# Charge-to-voltage curve of a junction floating diffusion

**Lecturer:** A floating diffusion is an n-type region in a grounded p-type silicon body, wired to the gate of the pixel's amplifier transistor. Let $V$ be its voltage relative to the body, so that $V>0$ is reverse bias. After reset the voltage is $V_r$. Electrons then arrive and lower it. We write their total charge as $-Q$ with $Q\ge 0$, and their number as $N=Q/e$, where $e>0$ is the elementary charge. We want $V$ as a function of $Q$.

**Student:** Isn't that one line? Divide $Q$ by the capacitance and subtract.

**Lecturer:** That works if there is one capacitance to divide by. Here the junction's capacitance depends on $V$, and $V$ changes while the charge is collected. So we start from the charge itself. These are the premises:

1. The junction is plane, with area $A$. The acceptor density $N_a$ and the donor density $N_d$ are uniform and meet abruptly. The space-charge layer holds no mobile carriers, and the silicon outside it is neutral and free of field. Neither side is depleted through its full depth. The potential step across the layer is $\phi+V$, with a constant built-in potential $\phi>0$.
2. All other capacitances of the node are constant. Their far electrodes have the same voltages at the reading as just after reset, except for the amplifier's source, which follows the node linearly.
3. Between the end of reset and the reading, the node exchanges no charge other than the collected electrons.
4. At both of these moments the charges are at rest, and $0\le V\le V_r$.

## The charge held by the junction

**Student:** I know the formula $C_j=C_{j0}/\sqrt{1+V/\phi}$. Can't we start there?

**Lecturer:** We could, but its derivation hands us the stored charge, which is what we need. Let the layer reach a depth $x_p$ into the p side and $x_n$ into the n side. The field vanishes at both outer edges, so by Gauss's law the layer is neutral as a whole:
$$eN_ax_p=eN_dx_n\equiv\sigma .$$
Here $\sigma$ is the positive charge per area of the exposed donors. With uniform doping the field's magnitude rises linearly from zero at one edge to $\sigma/\varepsilon$ at the junction, and falls linearly to zero at the other edge. The permittivity of silicon is $\varepsilon$. The potential step is the area of that triangle:
$$\phi+V=\frac12\,\frac{\sigma}{\varepsilon}\,(x_p+x_n).$$

**Student:** You still have two unknown depths.

**Lecturer:** Both follow from $\sigma$, since $x_p=\sigma/(eN_a)$ and $x_n=\sigma/(eN_d)$. Define $N_*$ by $1/N_*=1/N_a+1/N_d$. Then $x_p+x_n=\sigma/(eN_*)$, and
$$\phi+V=\frac{\sigma^2}{2\varepsilon eN_*}\quad\Longrightarrow\quad \sigma=\sqrt{2\varepsilon eN_*(\phi+V)} .$$
The donor charge on the node's side is $Q_j=A\sigma$. Its derivative is the junction capacitance:
$$C_j(V)=\frac{dQ_j}{dV}=A\sqrt{\frac{\varepsilon eN_*}{2(\phi+V)}}=\frac{C_{j0}}{\sqrt{1+V/\phi}},\qquad C_{j0}=A\sqrt{\frac{\varepsilon eN_*}{2\phi}} .$$
There is your formula, and $C_{j0}$ is the capacitance at $V=0$. Now express the charge through $C_{j0}$. Because $A\sqrt{2\varepsilon eN_*\phi}=2\phi\,C_{j0}$,
$$Q_j(V)=2C_{j0}\phi\sqrt{1+V/\phi}.$$

**Student:** That isn't zero at $V=0$. A capacitor without voltage should be empty.

**Lecturer:** At $V=0$ the built-in step $\phi$ is still there, and the layer that supports it contains exposed donors. Their charge is $2C_{j0}\phi$. It does no harm, because we are going to subtract two values of $Q_j$, and a constant drops out of a difference.

## The charge held by everything else

**Student:** The amplifier's source moves when its gate moves. How can that part count as a constant capacitance to a fixed electrode?

**Lecturer:** Write the charges down. An electrode $k$ at fixed voltage $V_k$, coupled through $C_k$, puts the charge $C_k(V-V_k)$ on the node. Let the source have the voltage $aV+b$, with constants $0<a<1$ and $b$, and let it couple through $C_{gs}$. It contributes
$$C_{gs}(V-aV-b)=(1-a)C_{gs}V-C_{gs}b .$$
Added together, these charges are $C_pV+K$, where
$$C_p=\sum_kC_k+(1-a)C_{gs}$$
and $K$ doesn't depend on $V$. The source's motion therefore reduces its share of the capacitance by the factor $1-a$, and $C_p$ is still constant.

**Student:** And the transfer gate? It's pulsed between the reset and the reading. That is hardly a fixed voltage.

**Lecturer:** Premise 2 compares two moments. The gate has returned to its old level by the time we read, so its $V_k$ is the same in both charge sums. What the node's voltage did during the pulse doesn't enter, because the charge is a function of the voltages at the moment considered.

## The charge balance

**Lecturer:** The node's total charge is $Q_j(V)+C_pV+K$. The neutral part of the n region adds nothing. By premise 3 the total changes by $-Q$ between reset and reading:
$$Q_j(V)+C_pV+K=Q_j(V_r)+C_pV_r+K-Q .$$
Solve for $Q$ and insert $Q_j$:
$$\boxed{Q=C_p(V_r-V)+2C_{j0}\phi\left(\sqrt{1+\frac{V_r}{\phi}}-\sqrt{1+\frac V\phi}\right)}$$

**Student:** You've left out the acceptors. The layer shrinks on the p side as well, so charge must change there too.

**Lecturer:** It does, by the same amount with the opposite sign. Holes flow in from the grounded body contact and neutralise acceptors at the layer's edge. That charge belongs to the body. The balance counts what sits on the node: exposed donors, and the charge on the wire and the gate.

**Student:** Then let me try a shortcut. At the reading, the capacitance is $C_p+C_j(V)$. Multiply it by the drop $V_r-V$. Why isn't that $Q$?

**Lecturer:** Because the earlier electrons arrived at a different capacitance. Write $C(v)=C_p+C_j(v)$. Differentiating the boxed equation gives $dQ/dV=-C(V)$, and $Q=0$ at $V=V_r$, so
$$Q=\int_V^{V_r}C(v)\,dv .$$
$C_j(v)$ decreases as $v$ increases. For $V<V_r$ the integral therefore lies between two rectangles:
$$C(V_r)\,(V_r-V)<Q<C(V)\,(V_r-V).$$
Your shortcut is the upper rectangle, so it overestimates the charge. Using the capacitance at reset underestimates it.

## Solving for the voltage

**Student:** Fine, but we have $Q$ as a function of $V$, and the pixel works the other way round. With $V$ both inside and outside a square root, don't we need a numerical solver?

**Lecturer:** Take the root itself as the unknown:
$$s=\sqrt{1+V/\phi},\qquad s_r=\sqrt{1+V_r/\phi}.$$
Then $V=\phi(s^2-1)$ and $V_r-V=\phi(s_r^2-s^2)$. The boxed equation becomes
$$Q=C_p\phi\,(s_r^2-s^2)+2C_{j0}\phi\,(s_r-s).$$
For $C_p>0$, divide by $C_p\phi$ and define two pure numbers, $\rho=C_{j0}/C_p$ and $q=Q/(C_p\phi)$:
$$s^2+2\rho s=s_r^2+2\rho s_r-q .$$
This is a quadratic in $s$. Add $\rho^2$ to both sides to complete the squares:
$$(s+\rho)^2=(s_r+\rho)^2-q .$$

**Student:** A quadratic has two roots. Which one is the pixel's?

**Lecturer:** By definition $s$ is a positive square root, and $\rho>0$, so $s+\rho>0$. That selects the positive sign:
$$s=-\rho+\sqrt{(s_r+\rho)^2-q}.$$
The other sign would make $s$ smaller than $-\rho$, hence negative. Returning to the voltage,
$$\boxed{V(Q)=\phi\left\{\left[\sqrt{\left(s_r+\frac{C_{j0}}{C_p}\right)^2-\frac{Q}{C_p\phi}}-\frac{C_{j0}}{C_p}\right]^2-1\right\}}$$

**Student:** With enough charge, the number under the root turns negative. Then your voltage is complex.

**Lecturer:** Premise 4 stops us before that. The charge that brings the node down to $V=0$ is
$$Q_0=C_pV_r+2C_{j0}\phi\,(s_r-1).$$
For $0\le Q\le Q_0$ we have $s\ge1$, so the expression under the root, which equals $(s+\rho)^2$, is at least $(1+\rho)^2$. It's positive over the whole range. And since $dQ/dV=-C(V)<0$, each charge in this range belongs to one voltage.

**Student:** What if there is no parasitic capacitance? You divided by $C_p$.

**Lecturer:** Rewrite the root so that the division disappears. Multiply and divide $s$ by $\sqrt{(s_r+\rho)^2-q}+\rho$, then multiply numerator and denominator by $C_p$:
$$s=\frac{C_ps_r^2+2C_{j0}s_r-Q/\phi}{C_{j0}+\sqrt{(C_ps_r+C_{j0})^2-C_pQ/\phi}} .$$
Set $C_p=0$. The denominator becomes $2C_{j0}$, and
$$s=s_r-\frac{Q}{2C_{j0}\phi}.$$
That is what the charge balance gives for a bare junction. In the opposite case, $C_{j0}=0$, the quadratic reduces to $s^2=s_r^2-q$, so $V=V_r-Q/C_p$. This is the straight line you proposed at the beginning.

## The conversion gain

**Student:** A data sheet would give me one number, in volts per electron. Where is it in all this?

**Lecturer:** It's the slope, and it depends on where you take it. Define the local conversion gain at the diffusion as $g=-dV/dN$. Treat $N$ as continuous and differentiate the closed form. From $(s+\rho)^2=(s_r+\rho)^2-q$ we get
$$2(s+\rho)\frac{ds}{dQ}=-\frac{1}{C_p\phi}.$$
With $dV/dQ=2\phi s\,ds/dQ$ this becomes
$$\frac{dV}{dQ}=-\frac{s}{C_p(s+\rho)}=-\frac{1}{C_p+C_{j0}/s},\qquad g=\frac{e}{C_p+C_j(V)} .$$
So the gain is the elementary charge divided by the capacitance at the present voltage. At the amplifier's output both the gain and the signal are multiplied by $a$.

**Student:** As electrons arrive, $V$ drops, the layer gets thinner and $C_j$ grows. So later electrons count for less?

**Lecturer:** Yes, and the second derivative says so. Differentiate $dV/dQ=-1/C(V)$ once more, with $dC/dV=-C_{j0}/(2\phi s^3)$:
$$\frac{d^2V}{dQ^2}=\frac{1}{C^2}\frac{dC}{dV}\frac{dV}{dQ}=\frac{C_{j0}}{2\phi s^3C^3}>0 .$$
The voltage falls ever less steeply. The signal $S=V_r-V$ therefore bends below its initial tangent.

**Student:** By how much? A curvature at one point doesn't tell me the error after thousands of electrons.

**Lecturer:** For that we want the mean capacitance over the whole swing, $\bar C=Q/S$. Factor the charge balance:
$$Q=\phi(s_r-s)\left[C_p(s_r+s)+2C_{j0}\right],\qquad S=\phi(s_r-s)(s_r+s).$$
For $Q>0$ the common factor cancels:
$$\bar C=C_p+\frac{2C_{j0}}{s_r+s}.$$
The initial tangent predicts the signal $Q/C(V_r)$, while the actual signal is $Q/\bar C$. The relative shortfall is
$$\delta=1-\frac{S}{Q/C(V_r)}=1-\frac{C(V_r)}{\bar C}.$$

**Student:** And if I ignore the curve and convert the measured signal to electrons with the initial gain?

**Lecturer:** You obtain $N_{\rm lin}=C(V_r)S/e=(1-\delta)N$. The same fraction is missing from your electron count. To recover $N$, insert the measured $V$ into the boxed charge balance and divide by $e$.

## A pixel reset to 1.2 V

**Student:** Let's see it with numbers, then. Take a low-voltage pixel.

**Lecturer:** Let the node be at $V_r=$ 1.2 V just after reset, and let it collect 6000 electrons. For the model junction we assume $\phi=$ 0.8 V and $C_{j0}=$ 1 fF, and for the rest of the node we assume $C_p=$ 0.4 fF. The results belong to this model pixel.

First, is the charge within range? It is $Q=$ 0.9613 fC, and the node reaches $V=0$ at $Q_0=$ 1.410 fC. So the closed form applies. Its ingredients are:

| Quantity | Value |
|---|---|
| $s_r$ | 1.5811 |
| $\rho=C_{j0}/C_p$ | 2.5000 |
| $q=Q/(C_p\phi)$ | 3.0041 |
| $(s_r+\rho)^2-q$ | 13.652 |
| $s$ | 1.1948 |

The voltage is $V=\phi(s^2-1)=$ 0.3421 V, and the signal is $S=$ 0.8579 V.

**Student:** I'd like to check that against the charge.

**Lecturer:** Put $V$ back into the balance. The constant capacitance accounts for $C_pS=$ 0.3432 fC, and the junction for $2C_{j0}\phi(s_r-s)=$ 0.6181 fC. Their sum is the collected charge.

**Student:** And the straight line would have said?

**Lecturer:** At reset the capacitance is 1.032 fF, which gives a gain of 0.1552 mV per electron. The tangent predicts a signal of 0.9311 V. That is 73.1 mV more than the node delivers, so $\delta=$ 7.86 %, more than one twentieth of the predicted signal. By the end of the collection the gain has fallen to 0.1295 mV per electron, a decrease of 16.5 %.

How does the tangent's error grow as the electrons arrive? The plot shows the signal $S$ and its initial tangent against $N$, with $V_r=$ 1.2 V, $\phi=$ 0.8 V, $C_{j0}=$ 1 fF and $C_p=$ 0.4 fF held fixed; the vertical line marks our 6000 electrons. The two start out together, and then the signal falls further and further below the straight line.

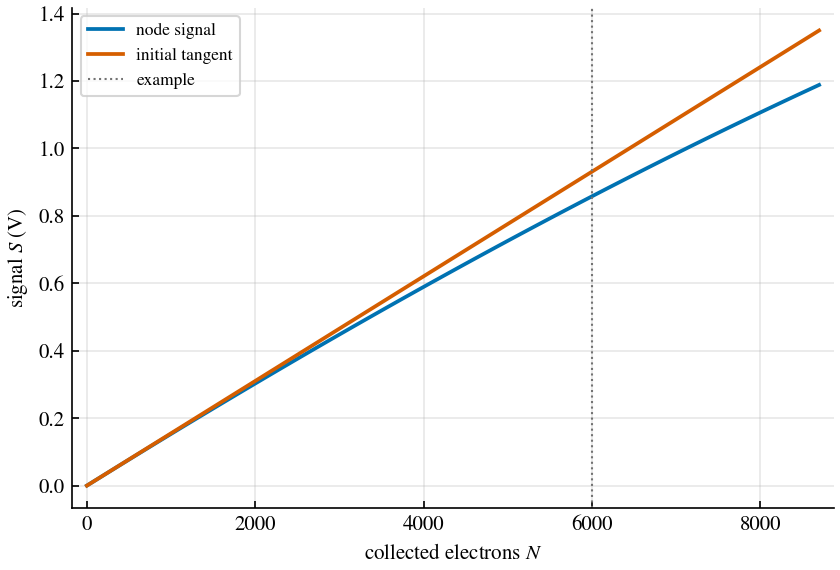

**Student:** So if I used the initial gain throughout, I'd report about 5529 electrons.

**Lecturer:** Yes, although 6000 were collected. The charge balance, evaluated at the measured voltage, returns the full number.